Bandwidth and Throughput of a Train of Multilayer Mirrors

1. Premises and conventions

A ray of extreme-ultraviolet light meets N multilayer mirrors in succession and strikes each of them once. Mirror i reflects a fraction R_i(λ) of the spectral power at wavelength λ into the onward path, and all other light is lost to that path. The derivation rests on three premises.

(a) The angle of incidence on each mirror is fixed, and the reflectance of each mirror is a single number at each wavelength. The power reflectances of successive mirrors then multiply.

(b) Every reflectance curve is a Gaussian with the same height R0 and the same rms width w, but with its own peak wavelength λ_i:

R_i(λ) = R0 exp[−(λ − λ_i)²/(2w²)],  0 < R0 ≤ 1, w > 0.  (1)

The width w belongs to the power reflectance, not to the reflected amplitude. Setting R_i = R0/2 in (1) gives |λ − λ_i| = w √(2 ln 2), so the full width at half maximum of one mirror is 2√(2 ln 2) w.

(c) The spectral power density entering the train is a constant S0. The model extends both this constant and the Gaussians (1) over the whole real λ axis, and all integrals run from −∞ to ∞.

The reflectance of the complete train is called T(λ). The power leaving it is

P_out = ∫ S0 T(λ) dλ = S0 B,  with B = ∫ T(λ) dλ.  (2)

The quantity B is the band-integrated throughput. It has the dimension of a wavelength: it is the width of an ideal rectangular band of unit transmission that would pass the same power.

The peak wavelengths enter through their mean and their variance,

λ̄ = (1/N) Σ λ_i,  s² = (1/N) Σ (λ_i − λ̄)²,  (3)

where sums without limits run over i = 1, …, N. The divisor in s² is N. If the variance is computed with the divisor N − 1 instead, its value s_u² obeys N s² = (N − 1) s_u², and this substitution converts every result below.

2. The reflectance of the train

By premise (a), T(λ) is the product of the N reflectances. The heights multiply to R0^N, and the exponents add:

T(λ) = R0^N exp[−(1/(2w²)) Σ (λ − λ_i)²].  (4)

The sum Σ (λ − λ_i)² in the exponent is a parabola in λ that opens upwards. Its vertex and its minimum value follow from completing the square. Each difference is split at the mean:

λ − λ_i = (λ − λ̄) − (λ_i − λ̄).

Squaring and summing gives

Σ (λ − λ_i)² = N(λ − λ̄)² − 2(λ − λ̄) Σ (λ_i − λ̄) + Σ (λ_i − λ̄)².

The middle term vanishes, because Σ (λ_i − λ̄) = Nλ̄ − Nλ̄ = 0. The last term equals N s² by (3). Hence

Σ (λ − λ_i)² = N(λ − λ̄)² + N s².  (5)

Inserting (5) into (4) separates the part that depends on λ from the part that does not:

T(λ) = R0^N exp[−N s²/(2w²)] exp[−N(λ − λ̄)²/(2w²)].  (6)

The train therefore has a Gaussian passband centred at the mean peak wavelength λ̄. Its height is

T(λ̄) = R0^N exp[−N s²/(2w²)].  (7)

3. The band-integrated throughput

The integral of (6) needs the Gaussian integral I(a) = ∫ exp(−a x²) dx for a > 0. Its square is an integral over a plane, which polar coordinates ρ and φ reduce to an elementary one:

I(a)² = ∫∫ exp[−a(x² + y²)] dx dy = 2π ∫₀^∞ ρ exp(−aρ²) dρ = π/a.

Since the integrand of I(a) is positive, the positive root applies:

I(a) = √(π/a).  (8)

With x = λ − λ̄ and a = N/(2w²), equation (8) gives √(2πw²/N) = w √(2π/N). Multiplying by the height (7) yields

B = R0^N w √(2π/N) exp[−N s²/(2w²)].  (9)

This is the band-integrated throughput of the train.

4. The rms passband

The rms passband W is the standard deviation of wavelength when T(λ)/B is used as a normalised weight. The weight is symmetric about λ̄, so its mean is λ̄. Its variance is

W² = ∫ x² exp(−a x²) dx / ∫ exp(−a x²) dx,  a = N/(2w²).

The height (7) has cancelled between numerator and denominator. The numerator is obtained by differentiating (8) with respect to a:

∫ x² exp(−a x²) dx = −dI/da = (1/2) √π a^(−3/2) = I(a)/(2a).

Therefore W² = 1/(2a) = w²/N, and

W = w/√N.  (10)

The full width at half maximum of the train is 2√(2 ln 2) w/√N, since T(λ) is Gaussian. The scatter s does not appear in either width. Mistuning the mirrors relative to each other lowers the passband without changing its shape.

5. The separate causes of loss

A single mirror has the throughput B₁ = R0 w √(2π), which is (9) with N = 1 and s = 0. Dividing (9) by B₁ gives

B/B₁ = R0^(N−1) · (1/√N) · η,  η = exp[−N s²/(2w²)].  (11)

The first factor is the reflection loss at the peaks of the added mirrors. The second is the narrowing of the passband, which is present even when all peaks coincide. The third, η, is the loss from scatter in the peak wavelengths. It equals 1 when s = 0 and is smaller than 1 otherwise.

The scatter loss depends on differences between peak wavelengths. To show this, let d_i = λ_i − λ̄, so that Σ d_i = 0. Summing (d_i − d_j)² over all ordered pairs gives 2N Σ d_i² − 2(Σ d_i)² = 2N Σ d_i². Each unordered pair has been counted twice, so

N s² = Σ d_i² = (1/N) Σ_{i<j} (λ_i − λ_j)².  (12)

A common shift of all peaks leaves every difference in (12) unchanged. Under the flat input spectrum of premise (c), such a shift moves the passband and leaves B as it was.

Equation (11) can be inverted to set a tolerance. If the scatter factor must not fall below a prescribed value η_min between 0 and 1, taking logarithms gives

s ≤ w √[2 ln(1/η_min)/N].  (13)

At fixed w and η_min the permitted scatter falls as 1/√N. This is the same dependence on N as that of the passband (10), so the permitted ratio s/W is √[2 ln(1/η_min)], independent of N.

6. Adding one mirror

Let a further mirror with the same R0 and w be added to the train, with its peak displaced by δ = λ_{N+1} − λ̄ from the mean of the first N. The new mean is λ̄ + δ/(N + 1). Let Q = N s² be the sum of squared deviations before the addition, and Q′ the corresponding sum afterwards.

The first N mirrors contribute Q + Nδ²/(N + 1)² to Q′, because their own deviations sum to zero and the mean has moved by δ/(N + 1). The new mirror lies at a distance δ − δ/(N + 1) = Nδ/(N + 1) from the new mean and contributes N²δ²/(N + 1)². Adding the two parts gives

Q′ = Q + [N + N²]δ²/(N + 1)² = Q + Nδ²/(N + 1).  (14)

With (9) written for N + 1 and for N mirrors, the throughput changes by the factor

B_{N+1}/B_N = R0 √[N/(N + 1)] exp{−Nδ²/[2(N + 1)w²]}.  (15)

All three factors are at most 1 and the second is smaller than 1, so each added mirror reduces the throughput in this model.

The exponent in (15) can be split by N/(N + 1) = 1 − 1/(N + 1). The part exp[−δ²/(2w²)] is the relative reflectance of the new mirror at the old band centre. The remaining part, exp{δ²/[2(N + 1)w²]}, is a partial recovery: the passband moves towards the displaced peak.

7. Unequal mirrors and a source of finite width

The same algebra covers mirrors with different heights R0_i and widths w_i. Define the weights p_i = 1/w_i² and

P = Σ p_i,  μ = (1/P) Σ p_i λ_i,  V = Σ p_i (λ_i − μ)².

Splitting λ − λ_i at μ makes the cross term proportional to Σ p_i (λ_i − μ) = 0, so that

Σ p_i (λ − λ_i)² = P(λ − μ)² + V.

Half of this sum is the negative exponent of the train. Applying (8) with a = P/2 gives

B = (Π R0_i) √(2π/P) exp(−V/2),  W = 1/√P.  (16)

For equal mirrors P = N/w², μ = λ̄ and V = N s²/w², and (16) returns (9) and (10).

Equation (16) also replaces the flat spectrum of premise (c) by a Gaussian one. Let the input spectral density be S0 exp[−(λ − λ_s)²/(2v²)], with centre λ_s and rms width v. The N equal mirrors have already been combined in (6) into one Gaussian of weight N/w² centred at λ̄. The source acts as a second Gaussian of weight 1/v² centred at λ_s.

For two Gaussians with weights p₁ and p₂ at a separation Δ, the distances from the weighted mean are p₂Δ/(p₁ + p₂) and p₁Δ/(p₁ + p₂). Hence

V = [p₁p₂² + p₂p₁²]Δ²/(p₁ + p₂)² = Δ²/(1/p₁ + 1/p₂).

With p₁ = N/w², p₂ = 1/v² and Δ = λ̄ − λ_s, the output power becomes

P_out = S0 R0^N η √(2π) (N/w² + 1/v²)^(−1/2) exp{−(λ̄ − λ_s)²/[2(v² + w²/N)]}.  (17)

A common shift of the mirror peaks now changes the power through λ̄ − λ_s. In the limit v → ∞ the last exponential tends to 1 and the bracket tends to N/w², so (17) reduces to S0 B with B from (9).

8. Peak wavelengths drawn at random

Equation (9) applies to a particular train whose λ_i are known. A different question arises when the λ_i are drawn independently from a normal distribution with mean μ₀ and standard deviation σ. The sample variance s² then differs from train to train, and the average of η over many trains is required. Here the flat spectrum of premise (c) again applies.

Let y_i = λ_i − μ₀. Rotate the vector (y₁, …, y_N) to an orthonormal basis whose first vector is (1, …, 1)/√N. The new components z_j are again independent normal variables with mean 0 and variance σ², because a rotation preserves the sum of squares in the joint density. The first component is z₁ = √N(λ̄ − μ₀). Therefore

N s² = Σ y_i² − N(λ̄ − μ₀)² = Σ z_j² − z₁² = z₂² + … + z_N².

The average of η factorises into N − 1 equal one-dimensional averages. Each of them is a Gaussian integral of the form (8) with a = (1/w² + 1/σ²)/2:

∫ exp[−z²/(2w²)] exp[−z²/(2σ²)] dz/(σ√(2π)) = (1/σ)(1/w² + 1/σ²)^(−1/2) = (1 + σ²/w²)^(−1/2).

The average scatter factor is consequently

⟨η⟩ = (1 + σ²/w²)^(−(N−1)/2).  (18)

The exponent contains N − 1 because one degree of freedom, the common shift, costs no throughput under a flat spectrum. The inequality ln(1 + q) ≤ q, with q = σ²/w², shows that ⟨η⟩ is at least exp[−(N − 1)σ²/(2w²)]. The latter is the value of η for a train whose N s² equals its own average (N − 1)σ².

9. Numerical illustration: a ten-mirror train

Consider a model train of N = 10 mirrors whose peak wavelengths have the rms scatter s = 0.05 nm, defined with the divisor N as in (3). The common peak reflectance is assumed to be R0 = 0.7, and the common rms width is assumed to be w = 0.2 nm. The numbers that follow are those of this model.

The passband. Equation (10) gives W = w/√N = 0.0632 nm. The full width at half maximum is 0.149 nm for the train, compared with 0.471 nm for one mirror.

The height. With matched peaks the train would reflect R0^N = 0.0282 at its centre. The exponent N s²/(2w²) is 0.312, so the scatter factor is η = 0.732. The height (7) is therefore 0.0207.

The throughput. Equation (9) gives B = 0.00328 nm. One mirror alone has B₁ = 0.351 nm, and the ratio is B/B₁ = 0.00934. By (11) this ratio is the product of the reflection factor R0^(N−1) = 0.0404, the narrowing factor 1/√N = 0.316 and the scatter factor η = 0.732.

A direct check uses a definite set of peaks. Let one mirror be displaced from λ̄ by −2s, two by −s, three by 0 and four by +s. These displacements sum to −2s − 2s + 4s = 0, and their squares sum to 4s² + 2s² + 4s² = 10s², so the set has the required mean and variance. Multiplying the ten reflectances (1) and integrating the product numerically gives B = 0.00328 nm and an rms passband of 0.0632 nm, in agreement with (9) and (10).

The tolerance. To keep the scatter factor at or above η_min = 0.9, equation (13) requires s ≤ 0.0290 nm for this train.

Scatter s in the peak wavelengths is varied at fixed w = 0.2 nm, and the scatter factor η is plotted for three values of N. With more mirrors η falls faster, so it reaches η_min = 0.9 at a smaller scatter. For N = 10 the crossing lies at the limit s = 0.0290 nm.

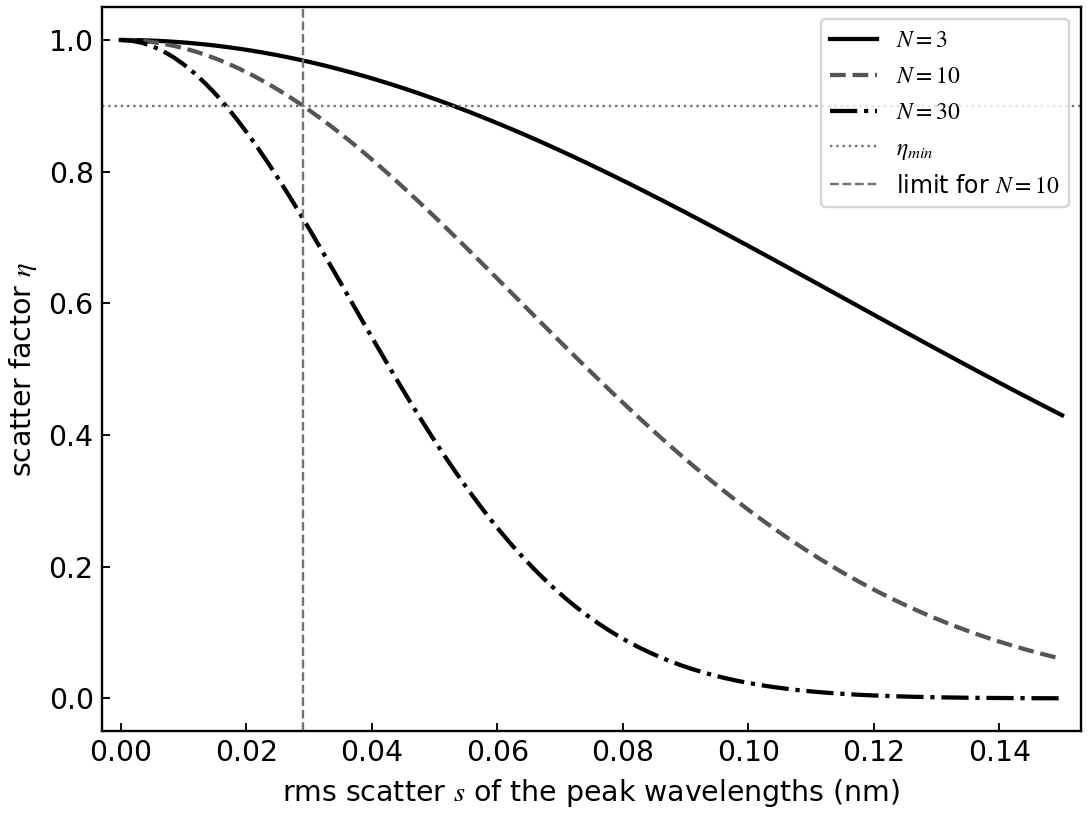

If 0.05 nm is instead the standard deviation σ of the distribution from which the peaks are drawn, equation (18) applies. The scatter factor averaged over many such trains is then ⟨η⟩ = 0.761, and the average throughput is 0.00341 nm.